\section*{Distance law for non-local magnon spin transport}

\subsection*{Model and conventions}

A model of a nickel ferrite film with two parallel Pt strips. Injector edge at $x=0$, detector edge at $x=d$; $d$ is the gap. Premises:
\begin{itemize}
\item Steady state, linear response, uniform temperature. All fields depend on $x$ alone. Magnons carry all the spin in the film.
\item $\mu(x)$ is the magnon chemical potential, an energy, zero in equilibrium. $J(x)$ is the spin current density, $\hbar$ per magnon, positive for net magnon flow towards $+x$.
\item With constants $\kappa,\gamma>0$ for spin conduction and spin loss,
\begin{equation}
J=-\kappa\,\frac{d\mu}{dx},\qquad \frac{dJ}{dx}=-\gamma\mu .
\label{eq:transport}
\end{equation}
\item Strongly absorbing strips pin the potential: $\mu(0)=\mu_0>0$, the same for every gap, and $\mu(d)=0$.
\item The transmitted current is $S(d)=J(x=d)$. The detector signal is proportional to $S$, with the same factor for every gap.
\end{itemize}
The magnon relaxation length is set to an assumed $L_m=3000$ nm. The readings below are noise-free values from this model, given as ratios
\begin{equation}
r(d)=\frac{S(d)}{S(2d)} .
\end{equation}
The task is to recover $L_m$ from $r$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong, and so is its answer.}

Magnons relax over $L_m$, so the signal is taken to fall as
\begin{equation}
S(d)=S_0\,e^{-d/L_m}\qquad\textbf{(wrong)} .
\label{eq:wrong}
\end{equation}
Two gaps $d$ and $2d$ then give
\begin{equation}
L_m=\frac{d}{\ln r(d)}\qquad\textbf{(wrong)} .
\label{eq:wrongread}
\end{equation}
Reading at $d=500$ nm: $r=2.0278$. Answer: $L_m=707$ nm \textbf{(wrong)}.

\subsection*{Symptom}

Repeat with both gaps doubled. At $d=1000$ nm the reading is $r=2.1121$, and (\ref{eq:wrongread}) returns 1337 nm. The ``relaxation length'' has grown by a factor 1.89, although the film is the same. A constant of the film cannot depend on where the strips are placed.

Compare a pure $1/d$ law. It has $r=2$ at every gap, so (\ref{eq:wrongread}) returns $d/\ln 2$, which is 721 nm for the first pair. That number contains the strip spacing and no property of the film.

\subsection*{Faulty line}

Equation (\ref{eq:wrong}). It keeps one decaying exponential. Such a function does not vanish at any finite $x$, so it cannot meet $\mu(d)=0$. Both solutions, $e^{-x/L_m}$ and $e^{+x/L_m}$, are needed.

\subsection*{Mended derivation}

Eliminate $J$ from (\ref{eq:transport}):
\begin{equation}
\frac{d^2\mu}{dx^2}=\frac{\mu}{L_m^2},\qquad L_m=\sqrt{\kappa/\gamma} .
\end{equation}
The solution that meets both boundary conditions is
\begin{equation}
\mu(x)=\mu_0\,\frac{\sinh[(d-x)/L_m]}{\sinh(d/L_m)} .
\end{equation}
Differentiate and set $x=d$:
\begin{equation}
S(d)=\frac{\kappa\mu_0}{L_m\sinh(d/L_m)} .
\label{eq:law}
\end{equation}
Limits:
\begin{equation}
S\to\frac{\kappa\mu_0}{d}\quad(d\ll L_m),\qquad
S\to\frac{2\kappa\mu_0}{L_m}\,e^{-d/L_m}\quad(d\gg L_m) .
\end{equation}

\textbf{Origin of the $1/d$ region.} The current entering the gap is $J(0)=(\kappa\mu_0/L_m)\coth(d/L_m)$, so the fraction that arrives is
\begin{equation}
\frac{J(d)}{J(0)}=\frac{1}{\cosh(d/L_m)} .
\label{eq:fraction}
\end{equation}
For $d\ll L_m$ this tends to 1. The signal falls because the fixed drop $\mu_0$ is spread over a longer gap. Loss of magnons is not the cause.

The transmitted current follows the $1/d$ line at short gaps and bends down to the exponential at long ones, always lying between the two limits. Plotted on logarithmic axes is $S(d)$ from (\ref{eq:law}), in units of $\kappa\mu_0/L_m$, together with both limits, for $L_m=3000$ nm.

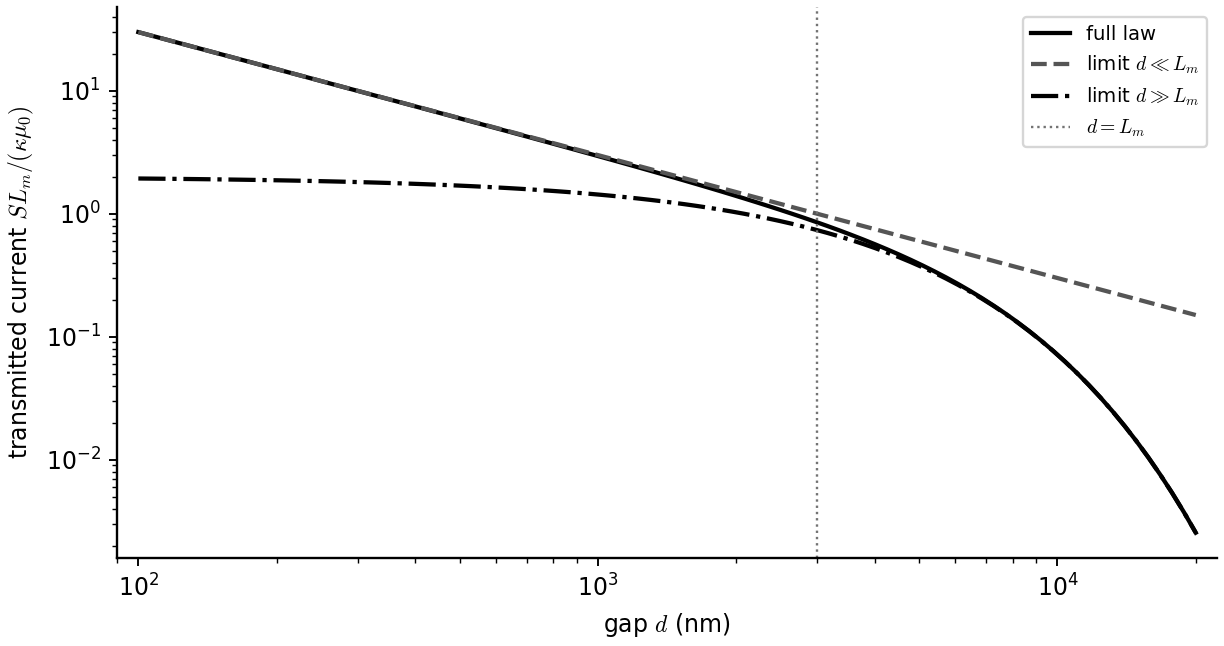

\textbf{Meaning of ``strongly absorbing''.} Give each contact a finite effective conductance $G$ per film cross-section, and let $\mu_0$ be the potential on the injector side of its contact:
\begin{equation}
J(0)=G[\mu_0-\mu(0)],\qquad J(d)=G\mu(d) .
\end{equation}
With $q=\kappa/(GL_m)$ the same steps give
\begin{equation}
S(d)=\frac{\kappa\mu_0}{L_m}\,
\frac{1}{(1+q^2)\sinh(d/L_m)+2q\cosh(d/L_m)} .
\end{equation}
This reduces to (\ref{eq:law}) when $2q\ll\tanh(d/L_m)$. For $d\ll L_m$ the condition reads $2\kappa/G\ll d$. The numbers here use $q=0$.

\textbf{Correct reading.} From (\ref{eq:law}) and $\sinh 2u=2\sinh u\cosh u$,
\begin{equation}
r(d)=2\cosh\frac{d}{L_m},\qquad
L_m=\frac{d}{\mathrm{arcosh}(r/2)} .
\label{eq:read}
\end{equation}
The first reading, $r=2.0278$, now returns 3000 nm, the value put into the model.

\subsection*{Size of the error}

Insert the correct $r$ into the wrong formula (\ref{eq:wrongread}). The length it returns is
\begin{equation}
\ell(d)=\frac{d}{\ln[2\cosh(d/L_m)]} .
\end{equation}
Since $2\cosh u>e^{u}$, $\ell<L_m$ at every gap. For $d\ll L_m$, $\ell\to d/\ln2$; for $d\gg L_m$, $\ell\to L_m$. In the model film:

\begin{center}
\begin{tabular}{ccccc}
$d$ (nm) & $r(d)$ & $\ell$ (nm) & $\ell/L_m$ & $J(d)/J(0)$ \\
\hline
500 & 2.03 & 707 & 0.236 & 0.986 \\
1000 & 2.11 & 1337 & 0.446 & 0.947 \\
6000 & 7.52 & 2973 & 0.991 & 0.266
\end{tabular}
\end{center}

The wrong answer is too short by 76.4\,\%. At $d=6000$ nm the same formula errs by 0.90\,\%, because that pair lies towards the exponential region.

\textbf{Consequence for a longer gap.} Extrapolate from 1000 nm to 6000 nm with (\ref{eq:wrong}) and the wrong length. The predicted signal is too small by a factor 110.

\textbf{At short gaps the right formula amplifies errors in $r$.} Differentiate (\ref{eq:read}):
\begin{equation}
\frac{\delta L_m}{L_m}=-\frac{\coth u}{u}\,\frac{\delta r}{r},\qquad u=\frac{d}{L_m} .
\end{equation}
The amplification grows as $1/u^2$ for $u\ll1$. Take an assumed error of 1\,\% in $r$ and evaluate (\ref{eq:read}) without linearising:
\begin{itemize}
\item $d=500$ nm: $r$ too high gives 2284 nm; $r$ too low gives 5751 nm.
\item $d=6000$ nm: $r$ too high gives 2985 nm; $r$ too low gives 3016 nm.
\end{itemize}
In the $1/d$ region $r$ departs from 2 by $(d/L_m)^2$ to leading order. This small excess holds all the information on $L_m$. Since $(\coth u)/u$ falls as $u$ grows, the same small relative error in $r$ gives a smaller relative error in $L_m$ at a longer gap.